\section*{One-mode model of the crystallised halo around a droplet}

\textbf{Setting up.} I consider a metal droplet on a model GaAs(001) surface after the metal beam has been shut off. The droplet edge is a circle of radius $R$. It holds the areal density of metal adatoms at $n_0$, while a uniform group-V flux $J$ turns adatoms outside it into crystal. I take isotropic diffusion with coefficient $D$, no desorption of metal, and capture at the rate $qJ$ per adatom, where $q$ is a constant with the dimension of an area. The deposit is taken to leave $D$ and $q$ unchanged. Then
\begin{equation}
\frac{\partial n}{\partial t}=D\nabla^2 n-qJ\,n,\qquad n(R)=n_0,\qquad n(r\to\infty)=0 .
\label{eq:pde}
\end{equation}

With $R$ and $n_0$ fixed, I write the deviation from the steady state as $e^{-qJt}u$. The function $u$ obeys plain diffusion with $u(R)=0$, so by the maximum principle $|u|$ never exceeds its initial maximum. The deviation therefore dies out at least as fast as $e^{-qJt}$. My quasi-steady premise is that $R$ and $n_0$ change little during the time $1/(qJ)$.

\textbf{One basis function.} The smallest description I can use keeps the angular mode $m=0$ and a single decaying radial function,
\begin{equation}
n(r)=c\,K_0(r/\lambda),
\end{equation}
with two unknowns, $c$ and $\lambda$. Since $\nabla^2K_0(r/\lambda)=K_0(r/\lambda)/\lambda^2$, the steady form of \eqref{eq:pde} becomes $D/\lambda^2=qJ$. The edge condition fixes $c$. Hence
\begin{equation}
\lambda=l=\sqrt{\frac{D}{qJ}},\qquad
n(r)=n_0\,\frac{K_0(r/l)}{K_0(R/l)} .
\label{eq:n}
\end{equation}
The second radial solution, $I_0(r/l)$, grows with $r$ and is excluded by the condition at infinity. One function thus solves the axisymmetric problem exactly.

If $\Omega$ is the crystal volume formed per captured metal atom, the thickness deposited in a time $t$ at fixed $R$ and $n_0$ is
\begin{equation}
h(r)=\Omega\,qJ\,n_0\,t\,\frac{K_0(r/l)}{K_0(R/l)},\qquad r\ge R .
\label{eq:h}
\end{equation}

\textbf{Atom balance.} I set $\rho=R/l$ and $g(x)=K_1(x)/K_0(x)$. The number of atoms leaving the edge per unit time is
\begin{equation}
\Phi=-2\pi R D\,n'(R)=2\pi D n_0\,\rho\,g(\rho).
\label{eq:phi}
\end{equation}
The capture integrated over the surface is
\begin{equation}
\int_R^\infty qJ\,n\,2\pi r\,dr
=\frac{2\pi D n_0}{K_0(\rho)}\int_\rho^\infty xK_0(x)\,dx
=2\pi D n_0\,\rho\,g(\rho),
\end{equation}
so every atom that leaves the droplet is found in the halo.

\textbf{What scales as $J^{-1/2}$.} By \eqref{eq:n} the decay length $l$ does, at fixed $D$ and $q$. A width measured from the edge needs more care, because $R$ is a second length. I define $w$ as the distance over which the deposit falls to $1/e$ of its edge value, and write $w=l\,\omega$. As $K_0'=-K_1$, this definition reads
\begin{equation}
\int_\rho^{\rho+\omega}g(x)\,dx=1 .
\label{eq:w}
\end{equation}

Two properties of $g$ settle the comparison. First, $K_0(x)=\int_0^\infty e^{-x\cosh s}\,ds$ is log-convex by the Cauchy--Schwarz inequality, so $g=-(\ln K_0)'$ decreases. Its limit at large $x$ is 1, which gives $g>1$ and, through \eqref{eq:w}, $\omega<1$. Secondly, the Bessel recurrences give $(xg)'=x(g^2-1)>0$.

Differentiating \eqref{eq:w} with respect to $\rho$ gives $1+\omega'=g(\rho)/g(\rho+\omega)>1$. At fixed $R$, $\rho$ is proportional to $J^{1/2}$, and the local flux exponent is
\begin{equation}
p=\frac{d\ln w}{d\ln J}
=-\frac12+\frac{\rho}{2\omega}\left[\frac{g(\rho)}{g(\rho+\omega)}-1\right].
\label{eq:p}
\end{equation}
The bracket is positive, so $p>-1/2$. To see that $p$ is negative, I return to the variable $r$: the integrand in \eqref{eq:w} becomes $g(r/l)/l=(r/l)\,g(r/l)/r$, which increases with $J$ at each $r$. The upper limit $R+w$ must then move inwards. Thus $-1/2<p<0$ at every finite $R/l$.

For a droplet much wider than the decay length, $g=1+1/(2x)+O(x^{-2})$ leads to
\begin{equation}
\omega=1-\frac{l}{2R}+O\!\left(\frac{l^2}{R^2}\right),\qquad
p=-\frac12+\frac{l}{4R}+O\!\left(\frac{l^2}{R^2}\right).
\label{eq:wide}
\end{equation}
The edge-based width therefore acquires the $J^{-1/2}$ law in the limit $R\gg l$.

$R/l$ varies along the horizontal axis of the plot, which shows the exponent $p$ from \eqref{eq:p}, defined at fixed $R$, $D$ and $q$, beside the first two terms of its wide-droplet form \eqref{eq:wide}. The exact exponent falls towards $-1/2$ as $R/l$ grows. The two-term form lies above it, far off when $R$ is comparable with $l$ and close to it for wide droplets.

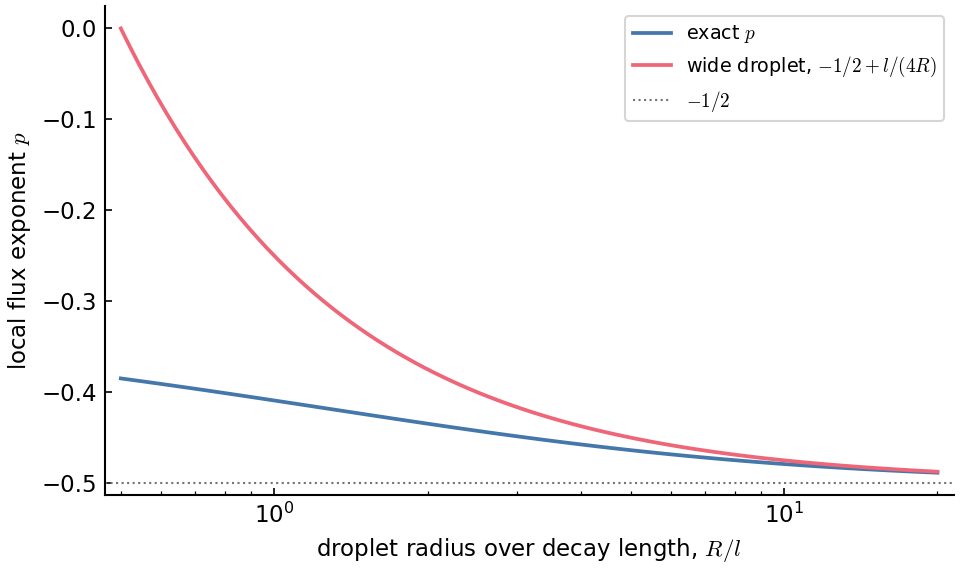

\textbf{Two temperatures.} I choose $R=100$ nm, substrate temperatures of 473 K and 523 K, and a flux $J_1=10$ nm$^{-2}$\,s$^{-1}$, which I then raise to $4J_1$. The kinetic parameters are assumed: $q=0.1$ nm$^2$ at both temperatures and $D=D_0e^{-E/k_BT}$ with $D_0=0.001$ cm$^2$\,s$^{-1}$ and $E=0.7$ eV. The numbers below belong to this model. The relaxation time $1/(qJ)$ is 1 s at $J_1$ and 0.250 s at $4J_1$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$T$ (K) & $J$ & $l$ (nm) & $R/l$ & $w/l$ & $w$ (nm) & $p$\\
\hline
473 & $J_1$ & 59.0 & 1.70 & 0.820 & 48.4 & $-0.429$\\
473 & $4J_1$ & 29.5 & 3.39 & 0.890 & 26.2 & $-0.453$\\
523 & $J_1$ & 134 & 0.746 & 0.711 & 95.4 & $-0.399$\\
523 & $4J_1$ & 67.0 & 1.49 & 0.804 & 53.9 & $-0.424$\\
\hline
\end{tabular}
\end{center}

Raising the flux fourfold halves $l$ at either temperature. The width $w$ shrinks by the smaller factors 1.84 at 473 K and 1.77 at 523 K. The hotter surface has the larger $l/R$, and its width departs further from the square-root law.

Heating at fixed flux multiplies the decay length by
\begin{equation}
\frac{l(T_2)}{l(T_1)}=\exp\!\left[\frac{E}{2k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right],
\end{equation}
which is 2.27 here, whereas $w$ grows by 1.97. If I inferred $E$ from the two values of $w$ as though $w$ were proportional to $l$, I would obtain 0.579 eV instead of the 0.7 eV that I put in.

The droplet also drains faster under the higher flux, because $xg(x)$ increases. With $n_0$ unchanged, \eqref{eq:phi} gives a rise in $\Phi$ by a factor of 1.80 at 473 K for the fourfold flux.

\textbf{Comparison with a general edge.} I now let the density along the circular edge vary with angle, $n(R,\theta)=\sum_{m\ge0}a_m\cos(m\theta-\theta_m)$, with $a_0=n_0$ and a non-negative sum. Separation of variables in \eqref{eq:pde} gives
\begin{equation}
n(r,\theta)=\sum_{m\ge0}a_m\,\frac{K_m(r/l)}{K_m(R/l)}\cos(m\theta-\theta_m).
\label{eq:general}
\end{equation}
Averaging over $\theta$ removes all terms with $m\ge1$ and returns \eqref{eq:n}. The one-mode model is therefore the exact angular mean of the general deposit, and all modes share the same $l\propto J^{-1/2}$.

As a numerical case I take $m=2$ at 473 K and $J_1$. Between the edge and $r=R+w$, the amplitude of this mode relative to the mean falls to 0.779 of its edge value. The twofold modulation thus fades outwards faster than the halo itself. To extract $l$ from an angularly averaged profile, I fit $K_0(r/l)/K_0(R/l)$ with the known $R$; the fitted $l$, unlike $w$, obeys the square-root law at any $R/l$.